FERMI–AMALDI EXCHANGE: FROM THE HARTREE–FOCK HOLE TO GROWING Na CLUSTERS

Conventions. Hartree atomic units: ħ = mₑ = e = 4πε₀ = 1, lengths in a₀, energies in Eₕ. ρ(r) is the electron number density, ∫ρ d³r = N. The electron's potential energy in the field of the electron cloud and the repulsion energy of the cloud are

v_H(r) = ∫ ρ(r')/|r−r'| d³r',   J[ρ] = ½ ∬ ρ(r)ρ(r')/|r−r'| d³r d³r'.

J contains the self-repulsion of each electron. Exchange means the exchange energy of a single determinant. Closed shell means M = N/2 orthonormal spatial orbitals φᵢ, each doubly occupied. FA stands for Fermi–Amaldi.

PROBLEM 1. The hole and its model

Write the closed-shell exchange energy as the interaction of ρ with a hole h(r,r'). Find the charge of the hole. Then replace it by the simplest hole proportional to ρ(r') that keeps this charge.

Solution.
Density matrix: Γ(r,r') = 2 Σᵢ φᵢ(r)φᵢ*(r'), with Γ(r,r) = ρ(r). The Hartree–Fock exchange energy is

E_x = −¼ ∬ |Γ(r,r')|²/|r−r'| d³r d³r'.

Define h(r,r') = −|Γ(r,r')|²/[2ρ(r)]. Then

E_x = ½ ∬ ρ(r)h(r,r')/|r−r'| d³r d³r'.

Orthonormality gives ∫|Γ(r,r')|² d³r' = 2Γ(r,r) = 2ρ(r). Hence ∫h d³r' = −1: the hole removes one electron. Its depth at r' = r is −ρ(r)/2.

Model: h = −cρ(r'). The charge condition −cN = −1 fixes c = 1/N, so

h_FA(r,r') = −ρ(r')/N,   E_x^FA = −J[ρ]/N.

The electrostatic energy becomes J + E_x^FA = (1 − 1/N)J. The charge of the model hole is right for every N. Its depth at r' = r is −ρ/N, which is shallower than −ρ/2 when N > 2.

PROBLEM 2. Potential, orbital equation and tail

Vary the FA energy at fixed N. Find the potential far from an atom or ion of nuclear charge Z. What changes if N is itself treated as the functional ∫ρ?

Solution.
A change δρ gives δJ = ∫v_H δρ d³r. The factor ½ cancels because both densities in J vary. At fixed N,

v_x^FA = −v_H/N,   v_H + v_x^FA = (1 − 1/N)v_H.

Minimise T + ∫v_ext ρ + (1 − 1/N)J over orthonormal orbitals, with T their kinetic energy:

[−½∇² + v_ext + (1 − 1/N)v_H] φᵢ = εᵢφᵢ.

All orbitals share one local potential. The sum of occupied εᵢ, each counted with its occupation, contains the repulsion 2(1 − 1/N)J, twice the amount in the energy. Therefore

E = Σεᵢ − (1 − 1/N)J.

Tail: for a localised density v_H → N/r, and v_ext = −Z/r. Thus

v_ext + (1 − 1/N)v_H → −Z/r + (N − 1)/r = −(Z − N + 1)/r.

This is the field of the nucleus and the other N − 1 electrons. The Hartree potential with full v_H gives −(Z − N)/r, which vanishes for a neutral atom; FA gives −1/r there.

If N = ∫ρ varies too, the quotient rule adds a constant:

δ(−J/N)/δρ = −v_H/N + J/N².

For changes that conserve N, ∫δρ = 0 and the constant drops out. It shifts all εᵢ by J/N² and leaves the orbitals unchanged. Below, N is fixed and the potential goes to zero at infinity.

PROBLEM 3. Where the model is exact

Treat N = 1 and the closed-shell two-electron singlet. Then show that for every closed-shell determinant |E_x^FA| ≤ |E_x|, with equality for M = 1 and for no other M.

Solution.
N = 1: there is no electron–electron repulsion, so exchange must cancel J. FA gives −J/1 = −J, and (1 − 1/N)v_H = 0.

N = 2, one doubly occupied orbital: |Γ(r,r')|² = ρ(r)ρ(r'). Hence h = −ρ(r')/2 = h_FA and E_x = −J/2. The ground determinant of H⁻ or Li⁺ in restricted Hartree–Fock has this form.

General M: let nᵢ = |φᵢ|² and

Jᵢⱼ = ∬ nᵢ(r)nⱼ(r')/|r−r'|,   Kᵢⱼ = ∬ φᵢ*(r)φⱼ(r)φⱼ*(r')φᵢ(r')/|r−r'|.

Since ρ = 2Σnᵢ and N = 2M,

|E_x| = Σᵢⱼ Kᵢⱼ,   |E_x^FA| = J/N = (1/M) Σᵢⱼ Jᵢⱼ.

The Coulomb kernel is positive definite: the self-interaction of a charge distribution is positive unless the distribution is zero. Two uses:

(a) Kᵢⱼ is the self-interaction of φᵢφⱼ*, so Kᵢⱼ ≥ 0. With Kᵢᵢ = Jᵢᵢ, |E_x| ≥ Σᵢ Jᵢᵢ.
(b) The self-interaction of nᵢ − nⱼ gives Jᵢᵢ + Jⱼⱼ − 2Jᵢⱼ ≥ 0. Summing, (1/M)Σᵢⱼ Jᵢⱼ ≤ Σᵢ Jᵢᵢ.

Together, |E_x^FA| ≤ Σᵢ Jᵢᵢ ≤ |E_x|.

For M ≥ 2, equality in (a) needs φᵢφⱼ* = 0 everywhere for i ≠ j. Equality in (b) needs |φᵢ| = |φⱼ|. Both at once force φᵢ = 0, against normalisation. So the inequality is strict for M ≥ 2.

PROBLEM 4. Eight electrons: the first s and p shells

Fill the s and the three p orbitals of an isotropic harmonic oscillator. Compute the fraction of the determinant's exchange energy that FA recovers.

Solution.
Measure lengths in the oscillator length b; energies are then in Eₕa₀/b. The s orbital is π^(−3/4)exp(−r²/2), and the p orbitals are √2x, √2y, √2z times it. Then

Γ = 2π^(−3/2) exp[−(r² + r'²)/2] (1 + 2r·r'),
ρ = 2π^(−3/2) exp(−r²) (1 + 2r²).

Rotate: P = (r + r')/√2, q = (r − r')/√2. The Jacobian is 1, r² + r'² = P² + q², 2r·r' = P² − q² and |r − r'| = √2 q. With angle brackets for averages over the weights π^(−3/2)exp(−P²) and π^(−3/2)exp(−q²),

⟨P²⟩ = 3/2, ⟨P⁴⟩ = 15/4, ⟨1/q⟩ = ⟨q⟩ = 2/√π, ⟨q³⟩ = 4/√π.

Exchange:
|E_x| = (1/√2)⟨(1 + P² − q²)²/q⟩
= [2(1 + 3 + 15/4) − 10 + 4]/√(2π) = 19/[2√(2π)].

Repulsion: the product (1 + 2r²)(1 + 2r'²), averaged over the angle between P and q, is

1 + 2P² + 2q² + P⁴ + q⁴ + (2/3)P²q².

Averaging over P leaves 31/4 + 3q² + q⁴. Hence
J = √2⟨(31/4 + 3q² + q⁴)/q⟩ = 51/√(2π).

Fraction recovered: (J/8)/|E_x| = 0.671. The length b cancels. The value is below 1, as Problem 3 requires.

PROBLEM 5. Size consistency

Two fragments A and B, with fixed electron numbers N_A and N_B, are moved infinitely far apart. Compare the FA exchange energy of the pair with the sum for the separate fragments. Find the potential tail seen near a neutral fragment.

Solution.
The mutual repulsion of the two clouds tends to N_A N_B/D at separation D and vanishes. So J → J_A + J_B, while the divisor stays N_A + N_B:

E_x^FA(pair) = −(J_A + J_B)/(N_A + N_B).

Subtract the separate energies −J_A/N_A and −J_B/N_B:

ΔE = [J_A N_B/N_A + J_B N_A/N_B]/(N_A + N_B) > 0.

The exchange energy is not additive, so FA is not size consistent. For two equal fragments ΔE = J_A/N_A: half of the summed exchange energy is lost.

The cause is the hole. An electron on A carries a hole spread over both fragments, and A holds the share N_A/(N_A + N_B) of it.

The potential shows the same share. Outside neutral A, at distances r much smaller than D, the contribution of A is

−N_A/r + [1 − 1/(N_A + N_B)]N_A/r = −[N_A/(N_A + N_B)]/r.

For A alone the tail is −1/r.

PROBLEM 6. The hole of the uniform gas

Find the exchange energy per electron of the unpolarised uniform gas from its hole. Express it through r_s, the radius of a sphere that holds one electron: 4πr_s³ρ/3 = 1.

Solution.
Plane waves are filled up to k_F, with ρ = k_F³/(3π²), so k_F = (9π/4)^(1/3)/r_s. Let u = |r − r'| and x = k_F u. Summing the plane waves,

Γ = 3ρ(sin x − x cos x)/x³,   h = −(9/2)ρ(sin x − x cos x)²/x⁶.

The energy per electron is

e_x = ½∫(h/u)4πu² du = −(9πρ/k_F²) I,   I = ∫₀^∞ (sin x − x cos x)²/x⁵ dx.

For I use the spherical Bessel functions j₀ = sin x/x and j₁ = (sin x − x cos x)/x². They obey j₀' = −j₁ and j₁' = j₀ − 2j₁/x, so

(j₀² + j₁²)' = −4j₁²/x.

The integrand of I is j₁²/x. At x = 0 the sum j₀² + j₁² is 1, at infinity it is 0. Hence I = 1/4 and

e_x = −3k_F/(4π) = −C/r_s,   C = (3/4π)(9π/4)^(1/3) = 0.4582.

The length scale of this hole is 1/k_F, set by the density and not by the size of the system. Assigning e_x to each volume element of a nonuniform system gives the Dirac energy

E_x^D = −(3/4)(3/π)^(1/3) ∫ρ^(4/3) d³r.

PROBLEM 7. Neutral atoms: powers of Z

Find how the FA and Dirac exchange energies scale with Z for the Thomas–Fermi density of neutral atoms.

Solution.
For N = Z the Thomas–Fermi equation is

½(3π²ρ)^(2/3) = Z/r − v_H(r).

Insert ρ(r) = Z² f(Z^(1/3) r). Each of the three terms carries Z^(4/3), so f is independent of Z. Its norm is ∫f d³x = 1.

In J the densities give Z⁴, the two volume elements Z^(−2), and the inverse distance Z^(1/3):

J ∝ Z^(7/3),   E_x^FA = −J/Z ∝ Z^(4/3).

In the Dirac energy ρ^(4/3) gives Z^(8/3) and the volume element Z^(−1):

E_x^D ∝ Z^(5/3).

Take as premise Schwinger's large-Z result: the leading exchange energy of neutral nonrelativistic atoms is the Dirac energy of the Thomas–Fermi density. Then the exchange energy grows as Z^(5/3), and the fraction recovered by FA falls as Z^(−1/3). Z is a formal parameter in this limit.

PROBLEM 8. Na clusters in spherical jellium: energy

Model an Na cluster of N atoms by N delocalised electrons in a uniform positive sphere of charge N. Assume one such electron per atom, r_s = 4 a₀, and a uniform electron density that ends at the sphere's surface. Follow the FA and Dirac exchange energies as N grows.

Solution.
The radius is R = r_s N^(1/3). Build the electron sphere from the inside out. The charge within r is N r³/R³, so

J = ∫₀^R 4πrρ · N(r³/R³) dr = 3N²/(5R) = (3/5)N^(5/3)/r_s.

Therefore

E_x^FA = −(3/5)N^(2/3)/r_s,   E_x^D = −C N/r_s.

FA exchange grows with the power of the surface area, Dirac exchange with that of the volume. Their ratio is

E_x^FA/E_x^D = [3/(5C)] N^(−1/3).

It equals 1 at N = (4/5)³(4π²/9) = 2.25. From N = 3 on, FA gives less exchange than the Dirac energy.

Values per electron, as magnitudes:

N = 8: R = 0.423 nm; FA 2.04 eV; Dirac 3.12 eV; ratio 0.655
N = 64: R = 0.847 nm; FA 1.02 eV; Dirac 3.12 eV; ratio 0.327
N = 512: R = 1.69 nm; FA 0.510 eV; Dirac 3.12 eV; ratio 0.164
N = 4096: R = 3.39 nm; FA 0.255 eV; Dirac 3.12 eV; ratio 0.0818

Each row has eight times the electrons of the row before, twice the radius and half the FA energy per electron. In the limit N → ∞ FA loses the whole exchange energy per electron.

Check at N = 8: the oscillator determinant of Problem 4 gave the ratio 0.671, which is larger than the sphere's value by 2.5 percent. That calculation used neither the Dirac energy nor a uniform density.

The ratio does not contain r_s. A jellium grain of a wiring metal with the same number of delocalised electrons has the same ratio in this model.

PROBLEM 9. Na clusters in spherical jellium: potential and separation

Keep the model of Problem 8. Find the FA potential of the neutral cluster and compare its depth with the Fermi energy k_F²/2. Then find the FA separation error for two clusters of 8 atoms.

Solution.
The background potential is −v_H, because the two uniform charges coincide. What remains is

v_FA = −v_H/N = −(3 − r²/R²)/(2R) for r ≤ R,   v_FA = −1/r for r ≥ R.

The tail −1/r is the one found in Problem 2. The deepest point is the centre, with depth

3/(2R) = 3/(2r_s N^(1/3)).

It vanishes as N grows. The Dirac potential is the derivative of ρe_x with respect to ρ:

v_x^D = (4/3)e_x = −k_F/π inside, 0 outside.

It keeps its depth for all N and lacks the −1/r tail.

In the model the Fermi energy is 3.13 eV and the Dirac depth 4.16 eV. The FA depth at the centre is 5.10 eV for N = 8 and 2.55 eV for N = 64. Setting the FA depth equal to k_F²/2 gives

N_c = [3r_s/(9π/4)^(2/3)]³ = 34.6.

For N > N_c the local Fermi level k_F²/2 + v_FA is above the vacuum level throughout the sphere. With the Dirac potential it is below the vacuum level inside the sphere for every N, since the Dirac depth exceeds the Fermi energy here.

N runs from 8 to 512 in the figure, which shows the FA depth at the centre, the Dirac depth and the Fermi energy at fixed r_s = 4 a₀. The FA depth falls first below the constant Dirac depth and then, at N_c = 34.6, below the constant Fermi energy.

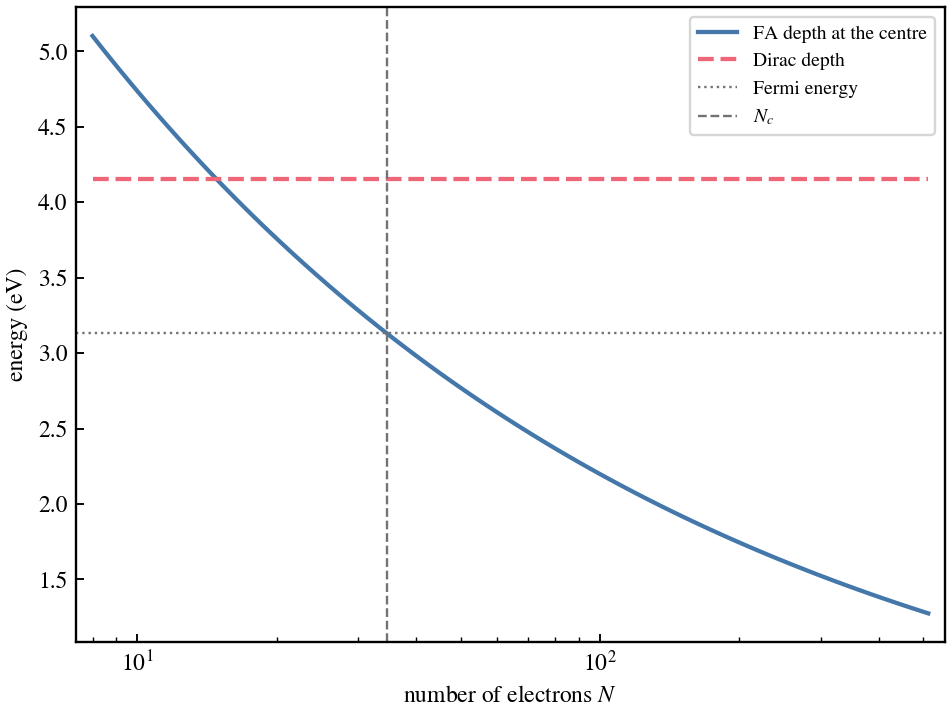

Separation: by Problem 5 two equal clusters of N atoms each, infinitely far apart, carry the error

ΔE = J/N = (3/5)N^(2/3)/r_s.

For N = 8 this is 16.3 eV, although the clusters do not interact. The error grows as N^(2/3).

Result for the growing cluster: the FA hole has the right charge and yields the right tail, but it spreads over the whole sphere. Its potential depth and its exchange energy per electron therefore fall as 1/R, that is, as N^(−1/3).